# Reference collision frequency for the master equation

**Conventions.** A molecule or ion A is dilute in an ideal bath gas M of temperature $T$, pressure $p$ and number density $[\mathrm M]=p/k_BT$. Collisions are binary, independent and instantaneous. The relative motion is classical and takes place in a central potential $V(r)$, with reduced mass $\mu=m_Am_M/(m_A+m_M)$, initial speed $v$, collision energy $E_t=\mu v^2/2$ and impact parameter $b$. Velocities have the Maxwell distribution at $T$. The symbol $E$ is the internal energy of A, and $\omega$ is the mean number of collisions of one A per unit time. Formulas are in SI units.

## Problem 1. From cross section to frequency

Collisions have the cross section $S(E_t)$. Express $\omega$ as a thermal average, and evaluate it for hard spheres that touch at the centre distance $d$.

**Solution.** Partners of relative speed $v$ arrive at the rate $[\mathrm M]vS$. The Maxwell average is

$$\omega=[\mathrm M]\int_0^\infty vS\;4\pi\left(\frac{\mu}{2\pi k_BT}\right)^{3/2}v^2e^{-\mu v^2/2k_BT}\,dv .$$

With $x=E_t/k_BT$ we have $v^3dv=2(k_BT/\mu)^2x\,dx$, and hence

$$\omega=[\mathrm M]\,\bar v\int_0^\infty S(xk_BT)\,x\,e^{-x}dx,\qquad \bar v=\left(\frac{8k_BT}{\pi\mu}\right)^{1/2}.\tag{1}$$

Hard spheres have $S=\pi d^2$ at every energy. Since $\int_0^\infty xe^{-x}dx=1$,

$$\omega_{\rm HS}=[\mathrm M]\,\pi d^2\,\bar v.\tag{2}$$

## Problem 2. Lennard-Jones partners

Let $V(r)=4\varepsilon[(\sigma/r)^{12}-(\sigma/r)^6]$, and let $\chi(b,E_t)$ be the deflection angle, counted negative for a net attraction.

(a) Show that counting every deflected trajectory as a collision gives no finite frequency.

(b) Introduce the weighted cross section and its thermal average

$$Q(E_t)=2\pi\int_0^\infty\sin^2\!\chi\;b\,db,\qquad \bar Q=\frac16\int_0^\infty x^3e^{-x}\,Q(xk_BT)\,dx .$$

Define the reference frequency as that of hard spheres with the same $\bar Q$, and find it.

**Solution.** (a) For $b\to\infty$ the leading term of $\chi$ is the transverse impulse of the $r^{-6}$ force along the straight path $r^2=b^2+s^2$, divided by $\mu v$:

$$\chi\simeq-\frac1{2E_t}\int_{-\infty}^{\infty}\frac{24\,\varepsilon\sigma^6\,b}{(b^2+s^2)^4}\,ds=-\frac{15\pi}{4}\,\frac{\varepsilon}{E_t}\left(\frac\sigma b\right)^6 .$$

Trajectories with arbitrarily large $b$ are deflected, so the area of deflected trajectories is infinite, and so is the average (1). A finite $\omega$ requires a convention for what is counted.

(b) The weight $\sin^2\chi$ falls as $b^{-12}$, so $Q$ converges. For hard spheres $\chi=2\arccos(b/d)$ at $b<d$ and $\chi=0$ beyond, which gives

$$Q=2\pi\int_0^d4\,\frac{b^2}{d^2}\left(1-\frac{b^2}{d^2}\right)b\,db=\frac23\pi d^2 .$$

Because $\int_0^\infty x^3e^{-x}dx=6$, their $\bar Q$ has the same value. Define the reduced collision integral of the Lennard-Jones pair by

$$\Omega^{(2,2)*}=\frac{\bar Q}{\tfrac23\pi\sigma^2}.$$

The equivalent spheres then have $d^2=\sigma^2\Omega^{(2,2)*}$, and (2) becomes

$$\boxed{\;\omega_{\rm LJ}=[\mathrm M]\,\pi\sigma^2\left(\frac{8k_BT}{\pi\mu}\right)^{1/2}\Omega^{(2,2)*}\;}\tag{3}$$

## Problem 3. The collision integral

The classical deflection function is

$$\chi=\pi-2b\int_{r_0}^\infty\frac{dr}{r^2\sqrt{1-b^2/r^2-V(r)/E_t}},$$

where the turning point $r_0$ is the largest zero of the radicand. Reduce $\Omega^{(2,2)*}$ to dimensionless integrals, and show that it is a function of $T^*=k_BT/\varepsilon$ alone.

**Solution.** Label a trajectory by $E^*=E_t/\varepsilon$ and $z=\sigma/r_0$, and write $U(z)=4(z^{12}-z^6)$. The vanishing of the radicand at $r_0$ gives

$$B(z)\equiv\frac{b^2}{\sigma^2}=\frac{E^*-U(z)}{E^*z^2},\qquad \frac{dB}{dz}=-\frac{2\,(E^*+20z^{12}-8z^6)}{E^*z^3}.$$

Substitute $r=r_0/\sin\varphi$ and put $w=\sin^2\varphi$. The radicand factorises as $(1-w)H/E^*$, with

$$H=E^*+4z^{12}(w+w^2+w^3+w^4+w^5)-4z^6(w+w^2).$$

The factor $\sqrt{1-w}=\cos\varphi$ cancels against $|dr|/r^2=\cos\varphi\,d\varphi/r_0$. With $b/r_0=\sqrt{(E^*-U)/E^*}$ this leaves

$$\chi=\pi-2\int_0^{\pi/2}\sqrt{\frac{E^*-U(z)}{H}}\;d\varphi.\tag{4}$$

Since $2b\,db=\sigma^2dB$, the reduced cross section $Q^*=Q/(\tfrac23\pi\sigma^2)$ is

$$Q^*(E^*)=3\int\sin^2\!\chi\;\frac{E^*+20z^{12}-8z^6}{E^*z^3}\,dz.\tag{5}$$

The variable $z$ runs from $0$ to the head-on value $z_{\max}$, given by $z_{\max}^6=(1+\sqrt{1+E^*})/2$. The maximum of $8z^6-20z^{12}$ is $4/5$, so for $E^*\ge4/5$ the function $B$ decreases monotonically and the whole interval contributes.

For $E^*<4/5$, $B$ has a local minimum at $z_1^6=(2-\sqrt{4-5E^*})/10$, rises, and returns to the value $B(z_1)$ at a larger argument $z_2$. The turning point is the smallest $z$ that belongs to a given $B$, so the interval $z_1<z<z_2$ is omitted from (5). Finally,

$$\Omega^{(2,2)*}(T^*)=\frac16\int_0^\infty x^3e^{-x}\,Q^*(xT^*)\,dx.\tag{6}$$

Equations (4) and (5) contain no parameter other than $E^*=xT^*$, so (6) depends on $T^*$ alone.

## Problem 4. Ion and neutral

A point ion of charge $\pm e$ meets a neutral partner that has no permanent multipole moments. The partner has the isotropic polarizability volume $\alpha'$, that is, the polarizability $4\pi\varepsilon_0\alpha'$, with $\varepsilon_0$ the vacuum permittivity. Take the induced-dipole attraction as the whole potential, and count as a collision each trajectory that crosses the centrifugal barrier. Find $\omega$.

**Solution.** The field of the ion has the magnitude $\mathcal E=e/(4\pi\varepsilon_0r^2)$. The energy of the induced dipole is

$$V=-\tfrac12\,(4\pi\varepsilon_0\alpha')\,\mathcal E^2=-\frac{C_4}{r^4},\qquad C_4=\frac{\alpha'e^2}{8\pi\varepsilon_0}.$$

The effective potential $E_tb^2/r^2-C_4/r^4$ has its maximum at $r^2=2C_4/(E_tb^2)$, where its height is $E_t^2b^4/(4C_4)$. This height lies below $E_t$ if $b^4<4C_4/E_t$. The capture cross section is therefore

$$S=2\pi\sqrt{C_4/E_t}.$$

The product $vS=2\pi\sqrt{2C_4/\mu}$ is independent of speed and equals its own thermal average. Inserting $C_4$ gives the Langevin frequency

$$\boxed{\;\omega_{\rm L}=2\pi e\,[\mathrm M]\left(\frac{\alpha'}{4\pi\varepsilon_0\,\mu}\right)^{1/2}\;}\tag{7}$$

It is independent of $T$ at fixed density and proportional to $1/T$ at fixed pressure.

## Problem 5. Changing the reference

Let $P(E',E)$ be the probability density for a collision to take A from $E$ to $E'$, with $\int P(E',E)\,dE'=1$. It may contain an elastic part $p_0(E)\,\delta(E'-E)$. With an energy-independent $\omega$ and a microcanonical rate coefficient $k(E)$, the population $n(E,t)$ obeys the master equation

$$\frac{\partial n(E)}{\partial t}=\omega\int\left[P(E,E')\,n(E')-P(E',E)\,n(E)\right]dE'-k(E)\,n(E).\tag{8}$$

(a) Replace $\omega$ by $\lambda\omega$, with $\lambda>0$. Find the kernel $P_\lambda$ that leaves every solution unchanged.

(b) Find how the moments $M_m(E)=\int(E'-E)^mP(E',E)\,dE'$, $m\ge1$, change. Do the same for the mean downward step

$$\langle\Delta E\rangle_{\rm down}=\frac{\int_{E'<E}(E-E')\,P(E',E)\,dE'}{\int_{E'<E}P(E',E)\,dE'}.$$

(c) Which combination is fixed by the rate of change of the mean energy when $k=0$?

**Solution.** (a) An elastic part contributes equally to the gain and loss terms of (8) and cancels. Collisions thus enter through the product $\omega P(E',E)$ at $E'\ne E$, and keeping this product fixed is sufficient. It is also necessary, because a population prepared at $E$ appears at $E'$ with the initial rate $\omega P(E',E)$. Hence $P_\lambda=P/\lambda$ for $E'\neq E$, and normalisation fixes the rest:

$$P_\lambda(E',E)=\frac1\lambda P(E',E)+\left(1-\frac1\lambda\right)\delta(E'-E).\tag{9}$$

The new elastic weight is $1-(1-p_0)/\lambda$. It is non-negative if $\lambda\ge1-p_0(E)$ at every $E$, which includes all $\lambda\ge1$. The reference frequency can therefore be raised without limit, and lowered until it reaches the largest frequency of inelastic collisions.

Detailed balance with the equilibrium distribution $f$ reads $P(E',E)f(E)=P(E,E')f(E')$. It is preserved, since both sides are divided by $\lambda$ for $E'\ne E$. Every rate coefficient obtained from $n(E,t)$ is unchanged.

(b) The delta function contributes nothing to a moment with $m\ge1$. Therefore

$$\boxed{\;\omega\to\lambda\omega,\qquad M_m\to M_m/\lambda,\qquad \omega M_m\ \text{unchanged}\;}\tag{10}$$

In $\langle\Delta E\rangle_{\rm down}$ the numerator and the denominator are both divided by $\lambda$, so this conditional mean does not change. The inverse scaling holds for averages over all counted collisions, the elastic ones included.

(c) Normalise $n$ to one, multiply (8) by a function $g(E)$, integrate, and exchange $E$ and $E'$ in the gain term:

$$\frac{d\langle g\rangle}{dt}=\omega\iint\left[g(E')-g(E)\right]P(E',E)\,n(E)\,dE'\,dE .$$

For $g=E$ this is $d\langle E\rangle/dt=\omega\langle M_1\rangle$, where the brackets average over $n$. An energy-loss rate fixes this product, so the first moment fitted to it is inversely proportional to the chosen $\omega$. If the moments are independent of $E$, the choice $g=E^2$ shows that the variance $\langle E^2\rangle-\langle E\rangle^2$ grows at the rate $\omega M_2$.

## Problem 6. Refitting a kernel of fixed form

Take a model whose energy axis has no edges and whose equilibrium weight is $f\propto e^{-E/\Theta}$, with a constant energy $\Theta>0$. With $\Delta=E'-E$, let

$$P=\frac1{a+a_u}\begin{cases}e^{\Delta/a},&\Delta<0,\\ e^{-\Delta/a_u},&\Delta>0.\end{cases}$$

Find $M_1$, $M_2$ and $\langle\Delta E\rangle_{\rm down}$. Then replace $\omega$ by $\lambda\omega$ and refit $a$ to the same energy-loss rate, keeping this form of kernel. Compare the outcome with (10).

**Solution.** Detailed balance requires $P(\Delta)/P(-\Delta)=e^{-\Delta/\Theta}$. Thus $1/a_u=1/a+1/\Theta$, or $a_u=a\Theta/(a+\Theta)$. Integration gives $\langle\Delta E\rangle_{\rm down}=a$ and

$$D\equiv-M_1=a-a_u=\frac{a^2}{a+\Theta},\qquad M_2=\frac{2(a^3+a_u^3)}{a+a_u}=2D(D+\Theta).\tag{11}$$

The last form follows from $a^2-aa_u+a_u^2=D^2+aa_u$ and $aa_u=D\Theta$. Solving the first relation for its positive root gives

$$a(D)=\tfrac12\left(D+\sqrt{D^2+4D\Theta}\right).\tag{12}$$

The same loss rate $\omega D$ demands $D\to D/\lambda$, in agreement with (10). The refitted step is $a(D/\lambda)$, and (12) gives the limits

$$\frac{a(D/\lambda)}{a(D)}\to\begin{cases}\lambda^{-1/2},&D/\Theta\to0,\\ \lambda^{-1},&D/\Theta\to\infty.\end{cases}$$

By (11), the product $\omega M_2$ is multiplied by

$$\frac{\Theta+D/\lambda}{\Theta+D}.\tag{13}$$

This factor tends to one as $D/\Theta\to0$, where both moments scale inversely with $\omega$. At finite $D/\Theta$ and $\lambda\ne1$ it differs from one. The refitted kernel lacks the elastic term of (9) and so defines a different master equation.

## Problem 7. Azulene in SF₆

A model of azulene ($m_A$ = 128.17 amu) is dilute in the process gas SF₆ ($m_M$ = 146.05 amu) at $T$ = 400 K and $p$ = 1000 Pa. The pair has the assumed Lennard-Jones parameters $\sigma$ = 0.6 nm and $\varepsilon/k_B$ = 300 K. All results below belong to the model defined by these and the further assumed parameters.

(a) Compute $\omega_{\rm HS}$ with $d=\sigma$, and $\omega_{\rm LJ}$.

(b) Compute $\omega_{\rm L}$ for an SF₅⁺ ion (127.05 amu) in the same gas, with an assumed polarizability volume of the bath molecule $\alpha'$ = 6.5 Å³.

(c) In a made-up reading, excited azulene that does not react loses energy at the rate $-d\langle E\rangle/dt$ = 6 meV/ns. Use the model of Problem 6 with an assumed $\Theta$ = 50 meV. Fit the exponential kernel with $\omega_{\rm HS}$ (description I), convert it to $\omega_{\rm LJ}$ by (9) (description II), and fit a new exponential kernel with $\omega_{\rm LJ}$ (description III).

**Solution.** (a) The density is $[\mathrm M]$ = 1.81 × 10¹⁷ cm⁻³, the reduced mass is $\mu$ = 68.3 amu, and the mean relative speed is $\bar v$ = 352 m/s. With $\pi\sigma^2$ = 1.13 nm², equation (2) gives $\omega_{\rm HS}$ = 7.21 × 10⁷ s⁻¹.

The reduced temperature is $T^*$ = 1.33. We evaluate (4) by the midpoint rule with 12 nodes and integrate (5) numerically from $z=1/5$. For (6) we use the trapezoidal rule in $\ln E^*$ on the nodes $E^*=2^{j/2}$, $j=-3,\dots,9$. Five of the cross sections are:

| $E^*$ | 1 | 2 | 4 | 8 | 16 |
|---|---|---|---|---|---|
| $Q^*$ | 2.82 | 2.14 | 1.38 | 1.07 | 0.924 |

The sum over all nodes is $\Omega^{(2,2)*}$ = 1.38. Equation (3) then gives $\omega_{\rm LJ}/[\mathrm M]$ = 5.52 × 10⁻¹⁰ cm³/s and

$\omega_{\rm LJ}$ = 9.99 × 10⁷ s⁻¹,

which corresponds to a mean time of 10.0 ns between counted collisions.

(b) The reduced mass of the ion and the bath molecule is 67.9 amu. Equation (7) gives $\omega_{\rm L}/[\mathrm M]$ = 7.24 × 10⁻¹⁰ cm³/s and $\omega_{\rm L}$ = 1.31 × 10⁸ s⁻¹.

(c) The change of reference has $\lambda=\omega_{\rm LJ}/\omega_{\rm HS}=\Omega^{(2,2)*}$. This exceeds one, so the kernel (9) is non-negative. In descriptions I and III, $D$ is the loss rate divided by the respective $\omega$, and (11) and (12) give the other entries. Description II follows from I by (9) and (10).

| Quantity | I | II | III |
|---|---|---|---|
| $\omega$ (s⁻¹) | 7.21 × 10⁷ | 9.99 × 10⁷ | 9.99 × 10⁷ |
| elastic weight | 0 | 0.278 | 0 |
| $-M_1$ (meV) | 83.2 | 60.1 | 60.1 |
| $M_2$ (meV²) | 2.22 × 10⁴ | 1.60 × 10⁴ | 1.32 × 10⁴ |
| $\langle\Delta E\rangle_{\rm down}$ (meV) | 118 | 118 | 92.5 |
| $\omega M_2$ (meV²/ns) | 1600 | 1600 | 1320 |

Descriptions I and II give the same populations at all times, although their moments differ by the factor $1/\lambda$ = 0.722. Description III reproduces the loss rate, but its variance grows at 0.826 times the rate of the other two, as (13) requires. Its downward step is 0.782 times that of I, between $1/\lambda$ and $\lambda^{-1/2}$ = 0.850.

The refitted kernel (III) and the converted kernel (II) are compared in the figure for a general reference $\omega=\lambda\omega_{\rm HS}$, with $\omega M_2$ and $\langle\Delta E\rangle_{\rm down}$ divided by their values in I, at the fixed loss rate of 6 meV/ns and $\Theta$ = 50 meV. Conversion leaves both quantities unchanged, whereas refitting lowers both as $\lambda$ grows, with the step ratio staying between $1/\lambda$ and $\lambda^{-1/2}$. The vertical line marks the Lennard-Jones reference, $\lambda$ = 1.38.

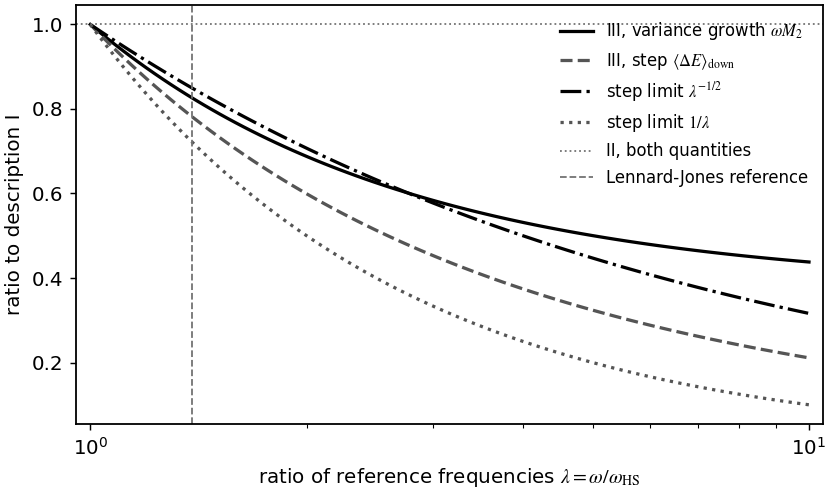

The same reading thus means a mean loss of 83.2 meV per collision on the hard-sphere reference and 60.1 meV per collision on the Lennard-Jones reference. In both cases the product $-\omega M_1$ is 6 meV/ns.